# Coarsening of two-dimensional islands by diffusion and coalescence

I want the decay law of the island density when whole islands wander, meet and merge at fixed coverage. The claim to derive: if an island of $s$ atoms has diffusion coefficient $D_s=D_1s^{-q}$ with $q\ge 0$, then at late times

$$N\propto t^{-1/(1+q)},\qquad \bar R\propto t^{1/(2+2q)} .$$

## Premises and units

The lattice is the square one of an unreconstructed fcc(001) surface, with spacing $b$ and one atom per site area $b^2$. I measure lengths in units of $b$. Densities are then per site, and diffusion coefficients are in site areas per unit time. I assume:

1. Deposition has stopped, and no atom leaves an island for the terrace. Islands are one layer high.
2. Islands diffuse independently, with $D_s=D_1s^{-q}$.
3. Two islands that touch merge at once into a compact island holding all their atoms. Encounters are binary and positions are uncorrelated.
4. The logarithm in the two-dimensional capture rate is replaced by its value for the mean island.
5. The size distribution has reached a scaling form, defined below, with the moments used here finite. The mean size is large enough for sums over $s$ to become integrals.

Let $n_s$ be the density of islands of size $s$. Then

$$N=\sum_s n_s,\qquad \theta=\sum_s s\,n_s,\qquad S=\frac{\theta}{N},$$

where $\theta$ is the coverage and $S$ the mean size.

## Encounter rate

The displacements of two independent islands have no cross-correlation, so the variances of their components add. Their relative motion therefore has diffusion coefficient $D_i+D_j$.

I sit on one island and treat the others as a diffusing density, zero at contact distance $a$ and equal to its mean value $n$ at distance $L$. The steady radial solution of Laplace's equation is

$$n(r)=n\,\frac{\ln(r/a)}{\ln(L/a)},$$

and the inward flow through a circle of radius $r$ is

$$2\pi r D\,\frac{dn(r)}{dr}=\frac{2\pi}{\ln(L/a)}\,D\,n .$$

By premise 4, I use mean values for both lengths. The area per island sets $\pi L^2=1/N$. An island of mean area has radius $R$ with $\pi R^2=\theta/N$, and contact occurs at $a=2R$. Hence $L/a=1/(2\sqrt\theta)$, and

$$\kappa=\frac{2\pi}{\ln\!\left[1/(2\sqrt\theta)\right]},\qquad 4\theta<1 .$$

At fixed coverage $\kappa$ is constant in time. The collision kernel is

$$K_{ij}=\kappa D_1\left(i^{-q}+j^{-q}\right).$$

## Balance of island number

Merging creates size $s$ from pairs $j$ and $s-j$, and removes size $s$ when such an island meets any other:

$$\frac{dn_s}{dt}=\frac12\sum_{j=1}^{s-1}K_{j,s-j}\,n_jn_{s-j}-n_s\sum_{j\ge1}K_{sj}\,n_j .$$

The factor $1/2$ prevents double counting of pairs. Summing over $s$, the gain gives half the full double sum and the loss gives all of it:

$$\frac{dN}{dt}=-\frac12\sum_{i,j}K_{ij}n_in_j .$$

The two terms of $K_{ij}$ contribute equally by symmetry, so

$$\frac{dN}{dt}=-\kappa D_1\,N\sum_s s^{-q}n_s. \tag{1}$$

If I multiply by $s$ before summing, the gain is $\frac12\sum_{i,j}(i+j)K_{ij}n_in_j=\sum_{i,j}iK_{ij}n_in_j$. This equals the loss, so $\theta$ is conserved.

## Scaling form

I now write

$$n_s(t)=\frac{N^2}{\theta}\,f(x),\qquad x=\frac{s}{S}=\frac{sN}{\theta},$$

with a time-independent $f$. The definitions of $N$ and $\theta$ require

$$\int_0^\infty f\,dx=1,\qquad \int_0^\infty xf\,dx=1 .$$

With $s=Sx$ and $ds=S\,dx$, the moment in (1) becomes

$$\sum_s s^{-q}n_s\to N S^{-q}\mu,\qquad \mu=\int_0^\infty x^{-q}f(x)\,dx .$$

Equation (1) closes:

$$\frac{dN}{dt}=-\kappa\mu D_1S^{-q}N^2=-k\,N^{2+q},\qquad k=\kappa\mu D_1\theta^{-q}. \tag{2}$$

I must check that this is compatible with the whole size balance, not just with its sum. The time derivative of the scaling form is

$$\frac{dn_s}{dt}=\frac{N}{\theta}\frac{dN}{dt}\left(2f+xf'\right).$$

Every term on the collision side carries the factor $\kappa D_1S^{-q}N^3/\theta$. Inserting (2) on the left produces the same factor, which cancels and leaves a time-free equation:

$$-\mu(2f+xf')=\frac12\int_0^x\left[y^{-q}+(x-y)^{-q}\right]f(y)f(x-y)\,dy-f(x)\left(x^{-q}+\mu\right).$$

So the rate law (2) is the one under which the shape can stay fixed. The exponent $q$ alone sets the power of $N$; the shape enters through the number $\mu$.

For $q=0$ I can solve this explicitly. With $f=e^{-x}$ and $\mu=1$, both sides equal $(x-2)e^{-x}$.

## Integration

Separating (2) gives

$$\frac{d}{dt}N^{-(1+q)}=-(1+q)N^{-(2+q)}\frac{dN}{dt}=(1+q)k .$$

Let $N=N_0$ and $S=S_0$ at $t=0$, with the scaling form already established. Then

$$N(t)=N_0\left(1+\frac{t}{\tau}\right)^{-1/(1+q)},\qquad \frac1\tau=(1+q)\kappa\mu D_1S_0^{-q}N_0. \tag{3}$$

For $t\gg\tau$ the initial density drops out:

$$N(t)\to\left[(1+q)kt\right]^{-1/(1+q)} .$$

A compact island of $s$ atoms has area-equivalent radius $\sqrt{s/\pi}$. Averaging over the scaling distribution gives

$$\bar R=\sqrt{\frac{S}{\pi}}\int_0^\infty x^{1/2}f(x)\,dx .$$

The integral is constant in time, and $S=\theta/N$. Therefore $\bar R\propto N^{-1/2}$, and

$$\boxed{N\propto t^{-1/(1+q)},\qquad \bar R\propto t^{1/(2+2q)}}$$

At finite time the logarithmic slope from (3) is

$$-\frac{d\ln N}{d\ln t}=\frac{1}{1+q}\,\frac{t}{t+\tau},$$

which rises to the asymptotic exponent as $t/\tau$ grows.

## An exponent from edge hops

For the illustration I need $q$. Suppose atoms hop along the island edge, and the number of hops per unit time is proportional to the perimeter, hence equal to $\Gamma\sqrt s$. Take each hop to be one spacing long, with zero mean displacement and no correlation between hops.

One hop shifts the centre of mass by $1/s$. The squared displacements add, so

$$\langle\Delta r^2\rangle=\Gamma\sqrt s\,t\,\frac{1}{s^2}=4D_st,\qquad D_s=\frac{\Gamma}{4}\,s^{-3/2}.$$

Thus $q=3/2$ and $D_1=\Gamma/4$ in this edge-hop model. The density exponent is $-2/5$ and the radius exponent is $1/5$.

## Illustration: Au islands on a model Au(001) lattice

I take an unreconstructed lattice with assumed spacing $b=$ 0.3 nm and assumed edge-hop amplitude $\Gamma=$ 10⁵ s⁻¹. The moment $\mu$ is fixed by the scaling equation, which I do not solve for $q=3/2$; I insert the assumed value $\mu=$ 1.5. The numbers below are therefore the model's.

The coverage is $\theta=$ 0.05, and the initial mean size is $S_0=$ 100 atoms. The steps are:

- Capture factor: $\kappa=$ 7.81.
- Initial density: $N_0=\theta/S_0=$ 5.00 × 10⁻⁴ per site, or 5.56 × 10¹¹ cm⁻².
- Crossover time from (3): $\tau=$ 2.73 s.

After $t=$ 1000 s, equation (3) gives:

| Quantity | Start | End |
|---|---:|---:|
| Density $N/b^2$ (cm⁻²) | 5.56 × 10¹¹ | 5.23 × 10¹⁰ |
| Mean size $S$ (atoms) | 100 | 1060 |
| Radius $b\sqrt{S/\pi}$ of an island of mean area (nm) | 1.69 | 5.51 |

The density has fallen to a fraction 0.0942 of its initial value. The logarithmic slope at the end is 0.3989, against the asymptotic 0.4000. The elapsed time exceeds a hundred crossover times, so this model system has entered the regime $N\propto t^{-2/5}$, $\bar R\propto t^{1/5}$.

When does the power law take over from the initial density? The plot compares $N/b^2$ from (3) with its late-time limit, for $q=3/2$, $\theta=$ 0.05, $S_0=$ 100 atoms and the assumed $b$, $\Gamma$ and $\mu$ above. The density stays near its initial value for $t\ll\tau$, bends down around $\tau=$ 2.73 s, where the extended power law crosses the initial density, and then approaches that power law from below.

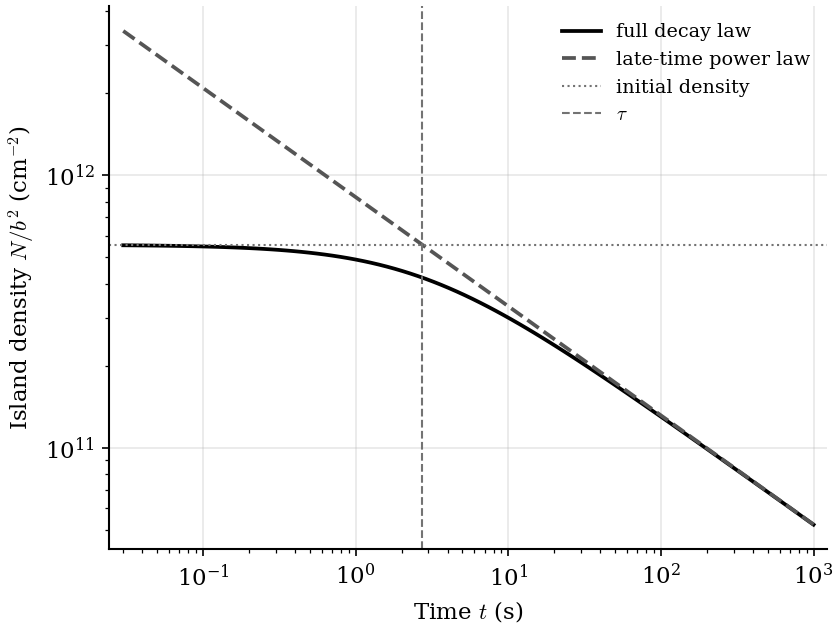

